# Barrierless supersaturation for nucleation on an ion

## Model and conventions

I want the supersaturation above which a vapor condenses on an ion without crossing a free-energy barrier. The setting is isopropanol vapor near a soft X-ray static eliminator. I represent the eliminator as a source of isolated ions of either sign, and the vapor as a model fluid. Units are SI, and $k$ is Boltzmann's constant.

I use the Thomson droplet model. The ion is a rigid core of radius $r_0$ with a spherically symmetric charge $q$, held at the center of a spherical drop of radius $r$. The distance from the center is $\rho$. The liquid fills $r_0<\rho<r$. It is incompressible, with molecular volume $v$, and it is a linear dielectric with relative permittivity $\varepsilon_r>1$. Its surface tension $g$ is constant. The vapor is an ideal gas of relative permittivity 1, at fixed temperature $T$ and pressure $p$.

The supersaturation is $S=p/p_s$, where $p_s$ is the saturation pressure over flat, field-free liquid. Let $\mu_s$ be the chemical potential per molecule at that coexistence. Integrating $d\mu=(kT/p)\,dp$ for the vapor, and $d\mu=v\,dp'$ for field-free liquid at pressure $p'$, gives

$$\mu_v=\mu_s+kT\ln S,\qquad \mu_l^0(p')=\mu_s+v\,(p'-p_s). \tag{1}$$

I define the driving force for condensation with both phases at the vapor pressure:

$$\Delta\mu=\mu_v-\mu_l^0(p)=kT\left[\ln S-\delta\,(S-1)\right],\qquad \delta=\frac{v\,p_s}{kT}. \tag{2}$$

Here $\delta$ is the number density of the saturated vapor divided by that of the liquid. By the dilute limit I mean $\delta\to0$ at fixed $S$, in which $\Delta\mu=kT\ln S$. I carry $\Delta\mu$ through both derivations and take this limit at the end.

There is no free charge outside the core, so Gauss's law fixes the radial displacement in liquid and vapor alike:

$$D(\rho)=\frac{q}{4\pi\rho^2}. \tag{3}$$

The result to be derived, in the dilute limit and for $r_0<r_m$, is that the barrier vanishes at $S=S_m$, with

$$\boxed{\;\ln S_m=\frac{3gv}{2kT\,r_m},\qquad r_m^3=\frac{q^2\,(1-1/\varepsilon_r)}{16\pi^2\varepsilon_0\,g}\;} \tag{4}$$

## Route 1: the free energy of the whole drop

In this route I build the Gibbs free energy $G(r)$ of drop and vapor at fixed $T$, $p$, $q$ and total number of molecules. I call growth barrierless when $G$ nowhere increases with $r$ for $r>r_0$.

### The three contributions

The drop contains $N=4\pi(r^3-r_0^3)/(3v)$ molecules. Moving them from the vapor into field-free bulk liquid at pressure $p$ changes $G$ by $-N\Delta\mu$. The outer surface adds $4\pi g r^2$. The interface between core and liquid has a fixed area and contributes a constant.

The third contribution is the reversible isothermal work of setting up the field. In a linear dielectric its density is $D^2/(2\varepsilon_0\varepsilon_r)$. I insert (3) and integrate over the liquid and the vapor:

$$W=\frac{q^2}{8\pi\varepsilon_0}\left[\frac{1}{\varepsilon_r}\int_{r_0}^{r}\frac{d\rho}{\rho^2}+\int_r^\infty\frac{d\rho}{\rho^2}\right]=\frac{q^2}{8\pi\varepsilon_0\varepsilon_r r_0}+\frac{A}{r},$$

$$A=\frac{q^2}{8\pi\varepsilon_0}\left(1-\frac{1}{\varepsilon_r}\right). \tag{5}$$

Since $A>0$, the field energy falls as liquid replaces vapor around the ion. Collecting everything that does not depend on $r$ into one constant, I have

$$G(r)=-\frac{4\pi\Delta\mu}{3v}\,r^3+4\pi g r^2+\frac{A}{r}+\text{const}. \tag{6}$$

### The merging of minimum and maximum

A barrier is a rise of $G$ from a minimum to a maximum. As a candidate for the threshold I take the point where the two merge, so that the first and second derivatives vanish together:

$$G'=-\frac{4\pi\Delta\mu}{v}\,r^2+8\pi g r-\frac{A}{r^2}=0,$$

$$G''=-\frac{8\pi\Delta\mu}{v}\,r+8\pi g+\frac{2A}{r^3}=0.$$

The combination $rG''-2G'$ is free of $\Delta\mu$:

$$rG''-2G'=-8\pi g r+\frac{4A}{r^2}=0.$$

Its positive root is

$$r_m^3=\frac{A}{2\pi g}=\frac{q^2(1-1/\varepsilon_r)}{16\pi^2\varepsilon_0 g}. \tag{7}$$

With $A/r_m^2=2\pi g r_m$, the condition $G'=0$ becomes $4\pi r_m^2\Delta\mu/v=8\pi g r_m-2\pi g r_m=6\pi g r_m$. The driving force at the merging point is therefore

$$\Delta\mu_m=\frac{3gv}{2r_m}. \tag{8}$$

### Proof that this point is the threshold

The conditions just used are local, so I still have to examine the slope at every other radius. I set $x=r/r_m$ and $s=\Delta\mu/\Delta\mu_m$. Equation (6) becomes $G=4\pi g r_m^2\,\phi(x)+\text{const}$, with

$$\phi(x)=x^2-\frac{s}{2}\,x^3+\frac{1}{2x}. \tag{9}$$

Using $3x^4-4x^3+1=(x-1)^2(3x^2+2x+1)$, I write the slope as

$$\phi'(x)=\frac32\,(1-s)\,x^2-\frac{(x-1)^2\,(3x^2+2x+1)}{2x^2}. \tag{10}$$

For $s\ge1$ neither term is positive at any $x>0$, so there is no barrier. For $s<1$ the slope at $x=1$ is $\tfrac32(1-s)>0$. A drop that starts from $r_0<r_m$ has to pass through this radius, and it therefore has to climb. The threshold is $s=1$, and (7) and (8) with $\Delta\mu=kT\ln S$ give (4).

### How the barrier closes

For $0<s<1$ the slope is negative at small and at large $x$, and positive at $x=1$. The polynomial $2x^2\phi'=-3sx^4+4x^3-1$ has at most two positive roots by Descartes' rule of signs. There is thus one minimum $x_-<1$ and one maximum $x_+>1$. Provided $x_-r_m>r_0$, the minimum is a metastable solvated ion, and the barrier is

$$\Delta G^*=4\pi g r_m^2\left[\phi(x_+)-\phi(x_-)\right]. \tag{11}$$

Near the threshold I put $x=1+u$. To leading order (10) reads $\phi'=\tfrac32(1-s)-3u^2$, with zeros at $u=\pm u_0$, where $u_0^2=(1-s)/2$. Its integral between the zeros is $4u_0^3$, so

$$\Delta G^*\simeq4\sqrt2\,\pi g r_m^2\,(1-s)^{3/2}\qquad(s\to1^-). \tag{12}$$

## Route 2: forces on the liquid and exchange with the vapor

Now I start again from (1)–(3), without $G$ or the field energy. I find the pressure in the drop from a force balance, convert it into a chemical potential, and ask whether the drop gains or loses molecules. Here I call growth barrierless when no radius $r>r_0$ has a net loss by evaporation.

### Pressure inside the liquid

A small dipole $\mathbf m$ in a field $\mathbf E$ feels the force $(\mathbf m\cdot\nabla)\mathbf E$. A medium of polarization $\mathbf P$ then carries the Kelvin force density $(\mathbf P\cdot\nabla)\mathbf E$. All vectors here are radial, and I count outward components as positive. With $p_l$ the liquid pressure that accompanies this force density, hydrostatic balance is

$$\frac{dp_l}{d\rho}=P\,\frac{dE}{d\rho}. \tag{13}$$

In the liquid,

$$E=\frac{D}{\varepsilon_0\varepsilon_r},\qquad P=\varepsilon_0(\varepsilon_r-1)E=\left(1-\frac1{\varepsilon_r}\right)D.$$

Because $P$ is proportional to $E$, the right side of (13) is the derivative of $PE/2$. Hence

$$p_l(\rho)-\tfrac12P(\rho)E(\rho)=p_*, \tag{14}$$

with $p_*$ uniform throughout the drop. The pressure rises toward the ion, which attracts the dipoles for either sign of $q$.

### Balance at the surface

I give the surface a small thickness, across which the polarization falls from its value $P_r$ just inside the liquid to zero. The subscript $r$ marks values on the liquid side of the surface. As the thickness tends to zero, $D$ is constant across the layer by (3). From $D=\varepsilon_0E+P$ I then have $dE=-dP/\varepsilon_0$, and the dipole force per unit area of the layer is

$$\int P\,\frac{dE}{d\rho}\,d\rho=-\frac1{\varepsilon_0}\int_{P_r}^{0}P\,dP=\frac{P_r^2}{2\varepsilon_0}. \tag{15}$$

This force points outward and does not depend on the profile of $P$ within the layer.

The net outward stress on the surface is $\sigma=p_l(r)-p+P_r^2/(2\varepsilon_0)$. On a hemisphere it has the axial resultant $\pi r^2\sigma$, which the surface tension balances with the pull $2\pi r g$ along the rim. Thus $\sigma=2g/r$, or

$$p_l(r)=p+\frac{2g}{r}-\frac{P_r^2}{2\varepsilon_0}. \tag{16}$$

I evaluate (14) at the surface and insert (16). The two electrical terms combine:

$$\frac{P_r^2}{2\varepsilon_0}+\frac{P_rE_r}{2}=\frac{P_r\,(P_r+\varepsilon_0E_r)}{2\varepsilon_0}=\frac{P_rD_r}{2\varepsilon_0}.$$

With (3) for $D_r$, the excess pressure $\Pi=p_*-p$ is

$$\Pi(r)=\frac{2g}{r}-\frac{B}{r^4},\qquad B=\frac{q^2(1-1/\varepsilon_r)}{32\pi^2\varepsilon_0}. \tag{17}$$

The surface force supplies the fraction $P_r/D_r=1-1/\varepsilon_r$ of the electrical term, and the bulk term $P_rE_r/2$ supplies the remaining $1/\varepsilon_r$.

### Chemical potential of the drop

At fixed temperature, the Gibbs–Duhem relation for a polarized fluid, written with the pressure of (13), is $d\mu_l=v\,(dp_l-P\,dE)$. I integrate it from the saturated, field-free state:

$$\mu_l=\mu_s+v\left(p_l-p_s-\tfrac12PE\right)=\mu_s+v\,(p_*-p_s).$$

By (14) this has the same value everywhere in the drop. Subtracting it from $\mu_v$ and using (1) and (2), I obtain

$$\mu_v-\mu_l=\Delta\mu-v\,\Pi(r). \tag{18}$$

Molecules pass on balance from the higher to the lower chemical potential. The drop therefore grows where $\Delta\mu>v\Pi(r)$ and evaporates where $\Delta\mu<v\Pi(r)$. The threshold is the largest value of $v\Pi$.

### An upper bound on the excess pressure

I define a length $\ell$ by $B=g\ell^3/2$ and put $y=\ell/r$, so that

$$\Pi=\frac{g}{2\ell}\,(4y-y^4).$$

The inequality of the arithmetic and geometric means, applied to the four numbers $y^4,1,1,1$, gives $y^4+3\ge4y$, with equality at $y=1$ and nowhere else. Consequently

$$\Pi(r)\le\frac{3g}{2\ell},\qquad \ell^3=\frac{2B}{g}=\frac{q^2(1-1/\varepsilon_r)}{16\pi^2\varepsilon_0g}, \tag{19}$$

and the bound is reached at $r=\ell$, which is an accessible radius if $r_0<\ell$.

For $\Delta\mu>3gv/(2\ell)$, drops of every radius grow. For smaller $\Delta\mu$, there is an interval around $\ell$ in which drops evaporate, and it separates the bare ion from large drops. The threshold is therefore $\Delta\mu=3gv/(2\ell)$. The length $\ell$ is the $r_m$ of (4), and the dilute limit gives (4) a second time.

## Agreement of the routes, and a model vapor

Equations (5) and (17) show that $A=4\pi B$. The slope of (6) can then be written

$$G'(r)=4\pi r^2\left[\Pi(r)-\frac{\Delta\mu}{v}\right]=\frac{dN}{dr}\,(\mu_l-\mu_v). \tag{20}$$

The radii at which Route 1 climbs are thus the radii at which Route 2 evaporates, at every supersaturation. Eliminating $r_m$ from (4) gives

$$\ln S_m=\frac{3v}{2kT}\left[\frac{16\pi^2\varepsilon_0\,g^4}{q^2(1-1/\varepsilon_r)}\right]^{1/3}. \tag{21}$$

The charge enters as $q^2$, so the positive and negative ions of the eliminator have the same threshold in this model.

To stand in for isopropanol I take a model alcohol with these assumed parameters: $g$ = 0.02 N/m, $v$ = 0.13 nm³, $\varepsilon_r$ = 20 and $p_s$ = 5000 Pa. The assumed core radius is 0.3 nm. All the numbers that follow belong to this model.

At $T$ = 295 K and for one elementary charge, $r_m$ = 0.955 nm, which exceeds the core radius. A drop of this size holds about 27 molecules. Equation (4) gives $\ln S_m$ = 1.002, or $S_m$ = 2.72. For two elementary charges, (21) lowers the threshold to 1.88.

I can measure the effect of the dilute limit by keeping $\delta$ = 1.60 × 10⁻⁴ in (2). Solving $\Delta\mu=\Delta\mu_m$ for the root next to $S_m$ raises $\ln S_m$ by 2.8 × 10⁻⁴.

For comparison I take a neutral drop without a core. Its scaled free energy is $x^2-sx^3/2$, with a maximum of $16/(27s^2)$ at $x=4/(3s)$. The energy scale $4\pi g r_m^2$ is 56.3 $kT$. In the dilute limit, the roots of (10) and the barrier (11) are:

| $S$ | $x_-r_m$ (nm) | $x_+r_m$ (nm) | Barrier on the ion ($kT$) | Neutral barrier ($kT$) |
|---|---|---|---|---|
| 1.5 | 0.650 | 3.13 | 149 | 204 |
| 2.0 | 0.707 | 1.77 | 23.7 | 69.8 |
| 2.5 | 0.800 | 1.23 | 2.28 | 39.9 |
| 2.72 | 0.955 | 0.955 | 0 | 33.4 |

At the supersaturation where the barrier on the ion has closed, the neutral drop still faces a barrier of $64\pi g r_m^2/27$.

The free energy $G(r)-G(r_m)$ of the drop on the ion, in units of $kT$, is plotted from (9) against the radius for the last three rows of the table, with one elementary charge at $T$ = 295 K. As $S$ rises from 2.0 to 2.5, the minimum and the maximum approach $r_m$ from either side, and the barrier between them falls from 23.7 $kT$ to 2.28 $kT$. At $S_m$ = 2.72 they merge into a horizontal inflection at $r_m$, and $G$ nowhere increases with $r$.

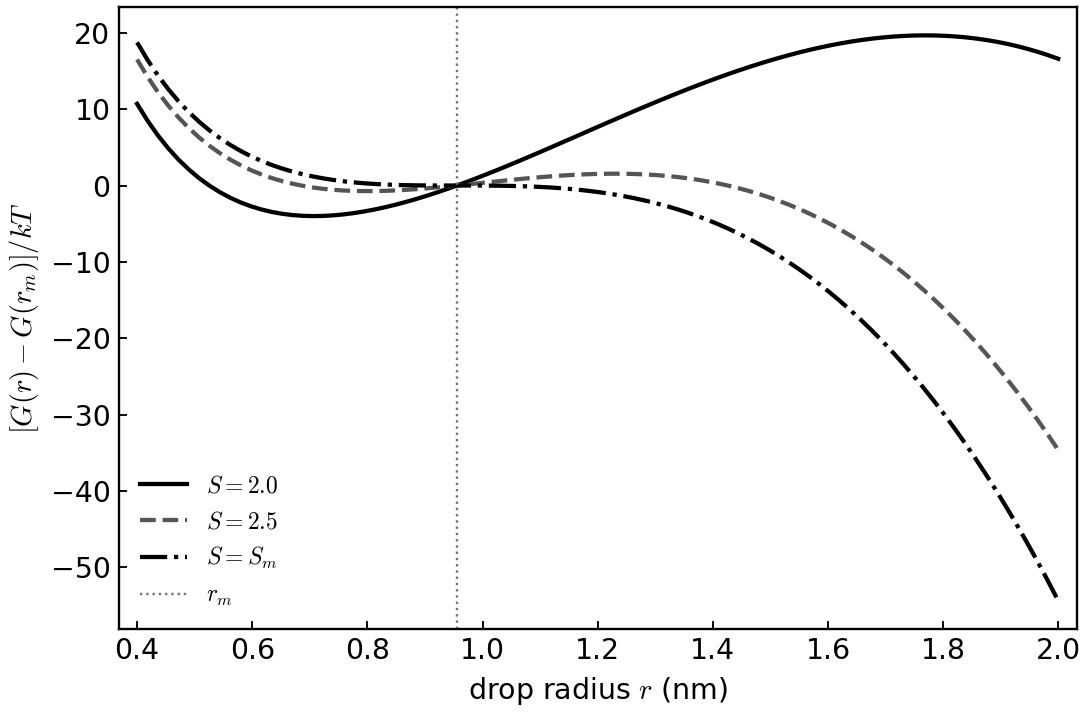

## What each route assumes

**Premises of both routes.** The liquid is an incompressible continuum, and $r$ is a continuous variable. The drop is constrained to be a sphere with the ion at its center, so (4) is a statement about that family of shapes. One radius serves as the boundary of the liquid volume, the surface of tension and the dielectric boundary. The tension depends on neither curvature nor field. The vapor is an ideal, unpolarized reservoir at the temperature of the drop. The ion keeps its charge during growth and is not screened by other ions. Writing the threshold in terms of $\ln S$ takes the dilute limit.

Both routes also need $r_0<r_m$. From (17), $\Pi'=-(2g/r^2)(1-r_m^3/r^3)$, which is negative for $r>r_m$. For a core larger than $r_m$, the greatest accessible value of $\Pi$ is at $r_0$, and the threshold becomes $\Delta\mu=v\Pi(r_0)$.

**Route 1.** I assume that a drop of any radius, in equilibrium with the vapor or not, has a free energy equal to the sum of bulk, surface and field terms. The polarization is in equilibrium at each radius, so that the field term is a reversible work at fixed charge. The energy of the contact between core and liquid is independent of $r$. No pressure inside the drop and no force law enter. The criterion is the shape of $G(r)$, and the barrier height (11) comes with it.

**Route 2.** I assume that the drop is in mechanical and internal chemical equilibrium at each radius while it exchanges molecules with the vapor. The electrical force is the Kelvin force, and the same definition of pressure is used in the hydrostatic balance, the surface balance and the Gibbs–Duhem relation. The surface layer has vanishing thickness, and $g$ acts as a mechanical tension. The criterion is the direction of net exchange, which needs no rate coefficient and no total energy. A barrier height follows from this route by integrating $\mu_l-\mu_v$ over $N$, as in (20).

**Where linear response enters.** Route 1 uses it in the energy density, and Route 2 in the integral of $P\,dE$. To isolate this premise I let $P$ be a single-valued function of $D$ that vanishes at $D=0$. In Route 1, advancing the surface replaces the energy density $D_r^2/(2\varepsilon_0)$ by $\int_0^{D_r}E\,dD$, a change of $-\varepsilon_0^{-1}\int_0^{D_r}P\,dD$. In Route 2 the electrical terms become $\int_0^{E_r}P\,dE+P_r^2/(2\varepsilon_0)$, which equals $\varepsilon_0^{-1}\int_0^{D_r}P\,dD$ because $dD=\varepsilon_0\,dE+dP$. Both routes then give

$$\Pi(r)=\frac{2g}{r}-\frac{1}{\varepsilon_0}\int_0^{D_r}P\,dD. \tag{22}$$

Their agreement therefore holds without linearity. By (22), $\Pi(r)$ is set by the response up to the displacement at the drop surface, and the stronger field nearer the core drops out. Linearity over that range turns the integral into $B/r^4$, and this fourth power, set against the $1/r$ of the capillary pressure, produces the factor $3/2$ and the radius $r_m$ in (4).